## Appendix: Noise response of a cryogenic amplifier chain

**Question.** A cryogenic InP HEMT amplifier is followed by a room-temperature amplifier at 6 GHz. How does the noise temperature of the chain respond when one element of it is changed?

### Premises and result

The stages are linear, their output impedances have positive real parts, and the noise of different stages is uncorrelated. The available gain $G_i$ is the available output power of stage $i$ divided by the available power of its source. The noise temperature $T_i$ is the stage's added available output noise power per unit bandwidth, divided by $kG_i$. Both are taken with the output impedance of the preceding stage as source impedance. The noise factor refers to a source of noise density $kT_0$ with $T_0=$ 290 K, so that $F_i=1+T_i/T_0$.

Let $N_i$ be the available noise density after stage $i$, with $N_0=kT_s$ from the source. Each stage amplifies what it receives and adds its own noise:

$$N_i=G_i\,(N_{i-1}+kT_i).$$

Iterating, dividing by $k$ and by the product of all gains, and subtracting $T_s$ gives the noise temperature of the cascade,

$$T_e=T_1+\frac{T_2}{G_1}+\frac{T_3}{G_1G_2}+\dots$$

Division by $T_0$ and addition of 1 give the Friis formula,

$$F=F_1+\frac{F_2-1}{G_1}+\frac{F_3-1}{G_1G_2}+\dots$$

### The model chain

The cryogenic amplifier has an assumed noise temperature $T_1=$ 4 K and an assumed available gain of 30 dB. The second amplifier has an assumed noise figure of 1.5 dB, hence $T_2=$ 120 K. The source and the output of the first amplifier are assumed to have the same real resistance $R_0$. The chain then has

$$T_e=T_1+\frac{T_2}{G_1},$$

which is 4.12 K, or $F=$ 1.0142. The second amplifier contributes 0.120 K of this.

Five changes are made, each to the original chain:

- **A.** The gain of the first amplifier falls by 10 dB, with $T_1$ and its output resistance unchanged.
- **B.** A matched pad with a loss of 0.5 dB, at 300 K, is inserted between the amplifiers.
- **C.** The same pad is inserted before the first amplifier instead.
- **D.** An ideal lossless transformer between the amplifiers multiplies the source resistance seen by the second one by $x=$ 4.
- **E.** The noise temperature of the second amplifier is halved.

### Prediction by reasoning

**A** raises $T_e$: the second amplifier's noise is divided by a smaller gain.

**B** raises $T_e$ in two ways. The pad adds thermal noise, and it weakens the signal before the second amplifier. Both effects occur behind the first amplifier and are divided by $G_1$.

**C** raises $T_e$ for the same two reasons, but no gain precedes the pad. Its thermal noise enters without division by $G_1$.

**D** leaves $G_1$ unchanged, because a lossless transformer conserves available power. It acts through $T_2$, which depends on source resistance. If the original resistance is the optimum, $T_e$ must rise.

**E** lowers $T_e$, but by no more than half of the second amplifier's original contribution.

### Calculation

**Gain.** If $G_1$ falls by the factor $r=$ 10, the second term grows by this factor, and

$$\Delta T_A=(r-1)\frac{T_2}{G_1}.$$

**Pad.** The pad is matched to $R_0$, so it presents $R_0$ to the next stage and has available gain $1/L$, where $L$ is its loss as a power ratio. Thermal noise is taken as $kT$ per unit bandwidth. At the pad's temperature and the stated frequency, Planck's density $hf/(e^{hf/kT}-1)$ lies 0.048 percent below this. With a source at the pad's own temperature $T_p$, equilibrium requires an output density $kT_p$:

$$\frac{T_p+T_{\text{pad}}}{L}=T_p\quad\Rightarrow\quad T_{\text{pad}}=(L-1)T_p.$$

Between the amplifiers, the pad and the second amplifier together have noise temperature $(L-1)T_p+LT_2$. In front, the whole chain has $(L-1)T_p+LT_e$. Subtracting the original values gives

$$\Delta T_B=\frac{(L-1)(T_p+T_2)}{G_1},\qquad \Delta T_C=(L-1)(T_p+T_e).$$

Their ratio does not contain the loss:

$$\frac{\Delta T_C}{\Delta T_B}=G_1\,\frac{T_p+T_e}{T_p+T_2},$$

here 725.

**Transformer.** The second amplifier's noise is assumed to come from an uncorrelated series voltage source and shunt current source at its input, with one-sided spectral densities $e^2$ and $i^2$. For a source resistance $R$, whose thermal voltage density is $4kTR$,

$$T_2(R)=\frac{e^2+i^2R^2}{4kR}.$$

The minimum lies at $R=e/i$, which is assumed to equal $R_0$. Substituting $R=xR_0$ yields

$$T_2(xR_0)=\frac{T_2}{2}\left(x+\frac1x\right),\qquad \Delta T_D=\frac{T_2}{G_1}\,\frac{(x-1)^2}{2x}.$$

**Quieter second amplifier.** Halving $T_2$ gives $\Delta T_E=-T_2/(2G_1)$.

| Change | $\Delta T_e$ (K) | New $T_e$ (K) |
|---|---:|---:|
| A: lower first-stage gain | 1.08 | 5.20 |
| B: pad between amplifiers | 0.0512 | 4.17 |
| C: pad before first amplifier | 37.1 | 41.2 |
| D: transformer between amplifiers | 0.135 | 4.25 |
| E: halved second-stage noise | −0.0598 | 4.06 |

All five signs agree with the reasoning. In this model the pad in front adds more noise than the cryogenic amplifier itself, while the same pad behind that amplifier adds less than the second amplifier originally contributed.

The plot below shows both pad contributions against the pad's loss, with the pad at 300 K, $G_1$ at 30 dB, and $T_1$ and $T_2$ as in the model chain. The two curves keep a constant ratio, but they cross their reference levels at very different losses. In front, the pad adds more than $T_1$ above a loss of only 0.057 dB, whereas between the amplifiers it adds less than $T_2/G_1$ up to 1.1 dB.

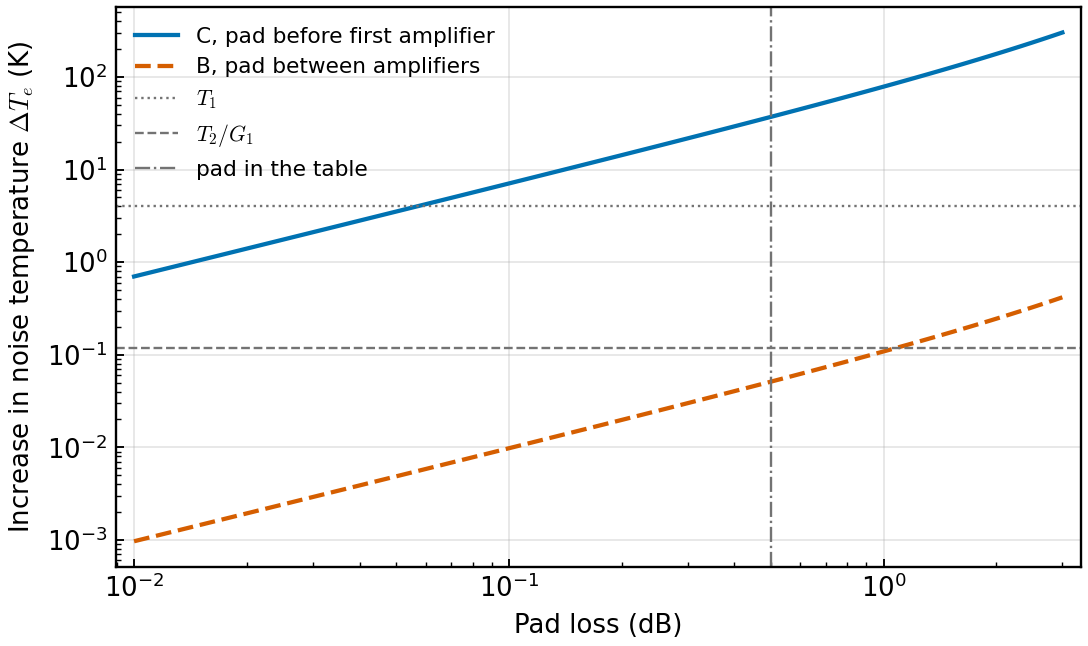

